# Toyozawa line shapes and motional narrowing: a trapped and a mobile excitation in one oxide

**Student:** An electron at an oxygen vacancy (an F centre) in a gate oxide couples to the lattice, and so does a mobile excitation in the same oxide. If the same lattice shakes both energies by the same amount, why should the absorption lines differ in width or in shape?

**Lecturer:** Because a width depends on how long each energy value lasts as well as on how far it strays. I will use these premises.

1. One optical transition has the energy $E_0+\varepsilon(t)$. Here $\varepsilon(t)$ is a real number, not an operator, and the dipole moment $\mu$ is constant. Before the light arrives the system is in its ground state.
2. $\varepsilon(t)$ is a stationary Gaussian process with zero mean and
$$\langle\varepsilon(t)\varepsilon(0)\rangle=D^2e^{-|t|/\tau_c}.$$
So $D$ is a standard deviation in energy and $\tau_c$ is a memory time.
3. "Line" means the resonant part of the imaginary susceptibility, normalised to unit area. All widths are full widths at half maximum (FWHM), in energy.

## From a fluctuating energy to a line

**Student:** Then I would make a histogram of $E_0+\varepsilon$ and call it the line. Where does time enter?

**Lecturer:** Through the phase of the induced dipole. Let a weak field impulse of strength $F$ act at $t=0$. To first order it creates the excited-state amplitude $c(0)=i\mu F/\hbar$. Afterwards $i\hbar\dot c=(E_0+\varepsilon)c$, so
$$c(t)=\frac{i\mu F}{\hbar}\,e^{-iE_0t/\hbar}\exp\!\Big[-\frac{i}{\hbar}\int_0^t\varepsilon(s)\,ds\Big].$$

The mean dipole is $2\mu\,\mathrm{Re}\langle c(t)\rangle$. With the transform convention $\int_0^\infty e^{iEt/\hbar}(\dots)\,dt$, its resonant part gives an imaginary susceptibility proportional to
$$I(E)=\frac{1}{\pi\hbar}\,\mathrm{Re}\int_0^\infty e^{i(E-E_0)t/\hbar}\,\varphi(t)\,dt,\qquad \varphi(t)=\Big\langle e^{-iX(t)/\hbar}\Big\rangle,$$
where $X(t)=\int_0^t\varepsilon(s)\,ds$. The prefactor makes the area equal to $\varphi(0)=1$.

**Student:** The average of an exponential needs all moments of $X$. You gave me just one correlation function.

**Lecturer:** Premise 2 supplies the rest. An integral of a Gaussian process is a Gaussian variable, and a Gaussian variable of zero mean obeys
$$\langle e^{-iX/\hbar}\rangle=e^{-\langle X^2\rangle/2\hbar^2}.$$
The variance is a double integral over the square $0<s,s'<t$. Its two triangles contribute equally, and a separation $u=s-s'$ occurs with weight $t-u$:
$$\langle X^2\rangle=2\int_0^t(t-u)D^2e^{-u/\tau_c}\,du
=2D^2\tau_c^2\Big(e^{-t/\tau_c}-1+\frac{t}{\tau_c}\Big).$$

Define $K=D\tau_c/\hbar$ and $g(x)=e^{-x}-1+x$. Then
$$\boxed{\varphi(t)=\exp\!\big[-K^2g(t/\tau_c)\big]}$$
and the line is the cosine transform of this real function. The pure number $K$ fixes its shape: it is the phase, in radians, that a typical energy deviation $D$ would build up during one memory time.

## Slow fluctuations

**Student:** When do I get my histogram back?

**Lecturer:** For $K\to\infty$. Measure time in units of $\hbar/D$, so $t=\hbar y/D$ and $t/\tau_c=y/K$. With $z=(E-E_0)/D$,
$$D\,I=\frac1\pi\int_0^\infty\cos(zy)\,e^{-K^2g(y/K)}\,dy.$$
Since $g(x)=x^2/2-x^3/6+\dots$, the exponent at fixed $y$ tends to $-y^2/2$.

**Student:** At fixed $y$, yes. But you integrate to infinity, where $y/K$ is not small.

**Lecturer:** Then we need a bound that does not depend on $K$. For $0\le x<2$, the function $\ln\frac{2+x}{2-x}-x$ starts at zero and has the derivative $\frac{4}{4-x^2}-1\ge0$. Hence $e^{-x}\ge\frac{2-x}{2+x}$. For $x\ge2$ the right side is not positive, so the inequality still holds. It is equivalent to
$$g(x)\ge\frac{x^2}{2+x}.$$
For $K\ge1$ this gives $K^2g(y/K)\ge y^2/(2+y/K)\ge y^2/(2+y)$. The integrand is therefore bounded by the integrable function $e^{-y^2/(2+y)}$. By dominated convergence the limit may be taken inside the integral:
$$D\,I\to\frac1\pi\int_0^\infty\cos(zy)\,e^{-y^2/2}\,dy=\frac{e^{-z^2/2}}{\sqrt{2\pi}}.$$

This is the distribution of $\varepsilon$, your histogram. It falls to half its maximum at $z^2=2\ln2$, so
$$W_{\rm slow}=2\sqrt{2\ln2}\,D=2.355\,D.$$

## Fast fluctuations

**Student:** Now make $\tau_c$ short. The energy still visits the same values, so what can narrow the line?

**Lecturer:** The phase errors begin to cancel. For $t\gg\tau_c$ the phase variance $\langle X^2\rangle/\hbar^2$ grows as $2D^2\tau_ct/\hbar^2$, linearly in time as in a random walk. A frozen energy deviation would give $D^2t^2/\hbar^2$.

To obtain the line, define $\gamma=D^2\tau_c/\hbar$ and set $t=\hbar y/\gamma$. Now $t/\tau_c=y/K^2$ and
$$K^2g(y/K^2)=y-K^2\big(1-e^{-y/K^2}\big).$$
As $K\to0$ this tends to $y$. For $K\le1$ it is at least $y-1$, so $e^{1-y}$ is an integrable bound, and dominated convergence applies again. With $w=(E-E_0)/\gamma$,
$$\gamma\,I\to\frac1\pi\int_0^\infty\cos(wy)\,e^{-y}\,dy=\frac{1}{\pi(1+w^2)}.$$

The line is a Lorentzian with half maximum at $w=\pm1$:
$$W_{\rm fast}=2\gamma=\frac{2D^2\tau_c}{\hbar}=2KD.$$
Relative to the slow width at the same $D$, this is smaller by the factor $K/\sqrt{2\ln2}$. That is motional narrowing.

**Student:** I object. The variance of the line ought to be the variance of the energy, and $D$ has not changed.

**Lecturer:** The variance has not changed either. Extend $\varphi$ to negative times as an even function. By stationarity it is the correlation function of the phase factor $\exp[-\frac{i}{\hbar}\int_0^t\varepsilon\,ds]$, so its transform $I(E)$ is nowhere negative. Thus $I$ is a probability density with the characteristic function $\varphi$, and its variance is
$$-\hbar^2\varphi''(0)=\hbar^2\frac{K^2}{\tau_c^2}=D^2$$
for every $\tau_c>0$.

**Student:** Then how can the Lorentzian be right? Its second moment diverges.

**Lecturer:** Express the variance in the unit that suits the narrow line: $D^2/\gamma^2=1/K^2$. This diverges as $K\to0$, in agreement with the limiting Lorentzian. The centre narrows while the wings carry the variance, so the half width and the standard deviation answer different questions.

The scaled intensity $D\,I(E)$ is plotted against $(E-E_0)/D$ for the slow limit, $K=1$ and $K=1/4$, with $D$ held fixed; only the upper half of each line is drawn, because the lines are symmetric about $E_0$. As $K$ falls, the peak rises and the half width shrinks, although all three lines have the same area and the same variance $D^2$.

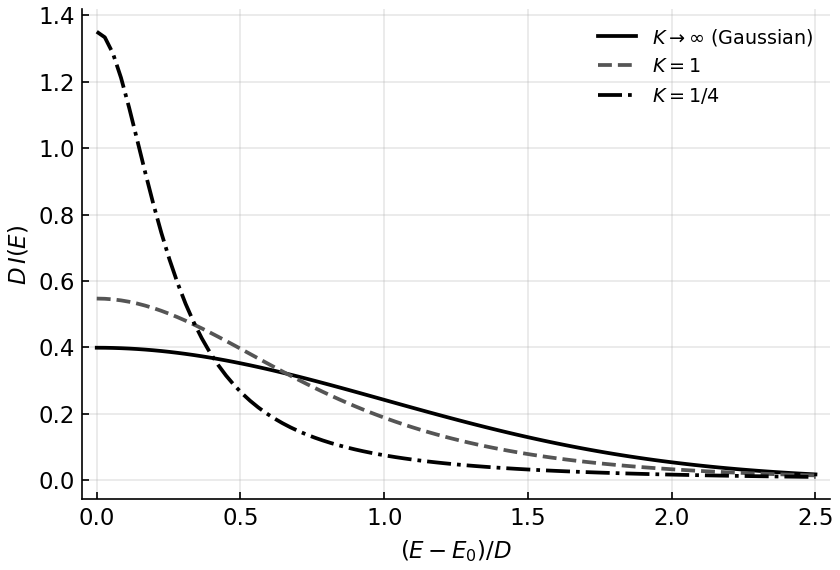

## What the lattice puts into $D$

**Student:** So far $D$ is a letter. Where does temperature come in?

**Lecturer:** Take a lattice mode of quantum $E_p$ with ladder operators $b,b^\dagger$, coupled linearly to the excited state:
$$H_g=E_p\big(b^\dagger b+\tfrac12\big),\qquad
H_e=E_0+E_p\big(b^\dagger b+\tfrac12\big)+\sqrt S\,E_p(b+b^\dagger).$$
Completing the square gives
$$H_e=E_0-SE_p+E_p\Big[(b^\dagger+\sqrt S)(b+\sqrt S)+\tfrac12\Big].$$
So $SE_p$ is the energy released when the lattice relaxes around the excited state, and $S$ is the Huang–Rhys number.

At a fixed lattice coordinate the transition energy is $H_e-H_g=E_0+\sqrt S\,E_p(b+b^\dagger)$. In thermal equilibrium of the ground state the coordinate of a harmonic oscillator has a Gaussian distribution with zero mean. The terms $bb$ and $b^\dagger b^\dagger$ average to zero, which leaves
$$D^2=SE_p^2\langle bb^\dagger+b^\dagger b\rangle=SE_p^2(2\bar n+1).$$
With $\bar n=1/(e^{E_p/k_BT}-1)$ this is
$$\boxed{D^2=SE_p^2\coth\frac{E_p}{2k_BT}}$$

**Student:** One undamped mode never forgets. Its classical correlation would be $D^2\cos(E_pt/\hbar)$, not your exponential.

**Lecturer:** Correct. With that cosine the exponent of $\varphi$ would return to zero after each period, and the line would be a comb. The mode gives us the variance. The exponential loss of memory is a separate premise, and $\tau_c$ must be specified for each excitation.

## What sets the memory time

**Student:** Then specify it. What is $\tau_c$ for the mobile excitation?

**Lecturer:** Suppose the excitation moves among sites whose energies fluctuate independently. Write its transfer Hamiltonian as $B\,h$, where $B$ is the bandwidth and $h$ is a dimensionless matrix. When the site energies differ by much less than $B$, transfer obeys
$$i\,\frac{d\psi}{d(Bt/\hbar)}=h\,\psi.$$
Time enters through $Bt/\hbar$, so each time scale of the transfer is a pure number times $\hbar/B$. As a closure of the model I set that number to one:
$$\tau_c=\hbar/B.$$
I also take $B\gg E_p$, so that the lattice hardly moves during $\tau_c$. The single energy $\varepsilon(t)$ then stands for the site energies that the excitation samples, and $E_0$ stands for the energy of its optically allowed state without fluctuations.

**Student:** So $K=D/B$, and the condition for narrowing is $D\ll B$?

**Lecturer:** Yes, the same condition that let us neglect the site energies in the transfer equation. The width becomes
$$W_{\rm fast}=\frac{2D^2}{B}=\frac{2SE_p^2}{B}\coth\frac{E_p}{2k_BT}.$$

**Student:** And the vacancy? It has no neighbour to transfer to, so $B=0$. That would make the memory infinite, although the lattice moves.

**Lecturer:** For the isolated vacancy the memory time belongs to the lattice. I assume $\tau_c=\hbar/E_p$, which gives
$$K=\frac{D}{E_p}=\sqrt{S\coth\frac{E_p}{2k_BT}}.$$
Since $\coth$ exceeds one, $S\gg1$ ensures $K\gg1$ at every temperature. The slow limit applies, and $\tau_c$ drops out of the width:
$$W_{\rm slow}=2\sqrt{2\ln2}\;E_p\sqrt{S\coth\frac{E_p}{2k_BT}}.$$

## The two temperature laws

**Student:** Both widths contain the same hyperbolic cotangent. Where do two different power laws come from?

**Lecturer:** One width contains $D$, the other $D^2$. Keep $S$, $E_p$ and $B$ independent of temperature and put $v=E_p/2k_BT$. The local exponent of $D^2$ is
$$p=\frac{d\ln D^2}{d\ln T}=-v\,\frac{d\ln\coth v}{dv}=\frac{2v}{\sinh2v}.$$
Thus $W_{\rm slow}$ has the local exponent $p/2$ and $W_{\rm fast}$ has $p$. Because $\sinh2v>2v$ for $v>0$, the exponent $p$ lies below one at finite temperature.

For $k_BT\gg E_p/2$ we have $\coth v\to1/v$, so
$$D^2\to2SE_pk_BT,\qquad W_{\rm slow}\propto T^{1/2},\qquad W_{\rm fast}\to\frac{4SE_pk_BT}{B}\propto T.$$

**Student:** Can I heat the mobile excitation indefinitely and keep the linear law?

**Lecturer:** No. $D$ grows with $T$ while $B$ stays fixed. The linear law needs both $k_BT\gg E_p/2$ and $2SE_pk_BT\ll B^2$. In the opposite limit, $T\to0$, $\coth v\to1$ and both widths tend to constants set by zero-point motion.

## Numbers for a model gate oxide

**Student:** Give me one oxide in which I can see both limits.

**Lecturer:** Take a model gate oxide with an assumed phonon quantum $E_p=30$ meV and an assumed Huang–Rhys number $S=30$. The trapped excitation sits at an isolated oxygen vacancy. The mobile one has an assumed bandwidth $B=4$ eV. I give both the same $S$ and $E_p$, also by assumption, so that the memory time alone separates them.

At 300 K the factor $\coth(E_p/2k_BT)$ is 1.91, and
$$D=\sqrt{SE_p^2\coth\frac{E_p}{2k_BT}}=227\ \text{meV}.$$
For the vacancy $K=D/E_p=7.57$, and for the mobile excitation $K=D/B=0.0568$. The two limiting formulas give:

| $T$ (K) | $D$ (meV) | vacancy, $W_{\rm slow}$ (meV) | mobile, $W_{\rm fast}$ (meV) |
|---|---|---|---|
| 300 | 227 | 535 | 25.8 |
| 600 | 309 | 728 | 47.8 |

**Student:** Your $K$ values are finite. How do I know that the limiting widths fit the full line?

**Lecturer:** Put the predicted half-maximum positions into the full cosine transform with $\varphi=\exp[-K^2g]$. At 300 K the intensity there, divided by the peak intensity, is 0.467 for the vacancy and 0.5000 for the mobile excitation. The limiting formulas predict one half.

**Student:** And doubling the temperature should multiply the widths by $\sqrt2$ and by 2.

**Lecturer:** Those are the high-temperature factors. Here the vacancy width grows by a factor of 1.36 and the mobile width by 1.85. Both fall short because $p<1$, and the second factor is the square of the first because $W_{\rm fast}\propto D^2$ while $W_{\rm slow}\propto D$. With the same $D$ at 300 K, the mobile excitation has a line narrower than that of the vacancy by a factor of 20.7.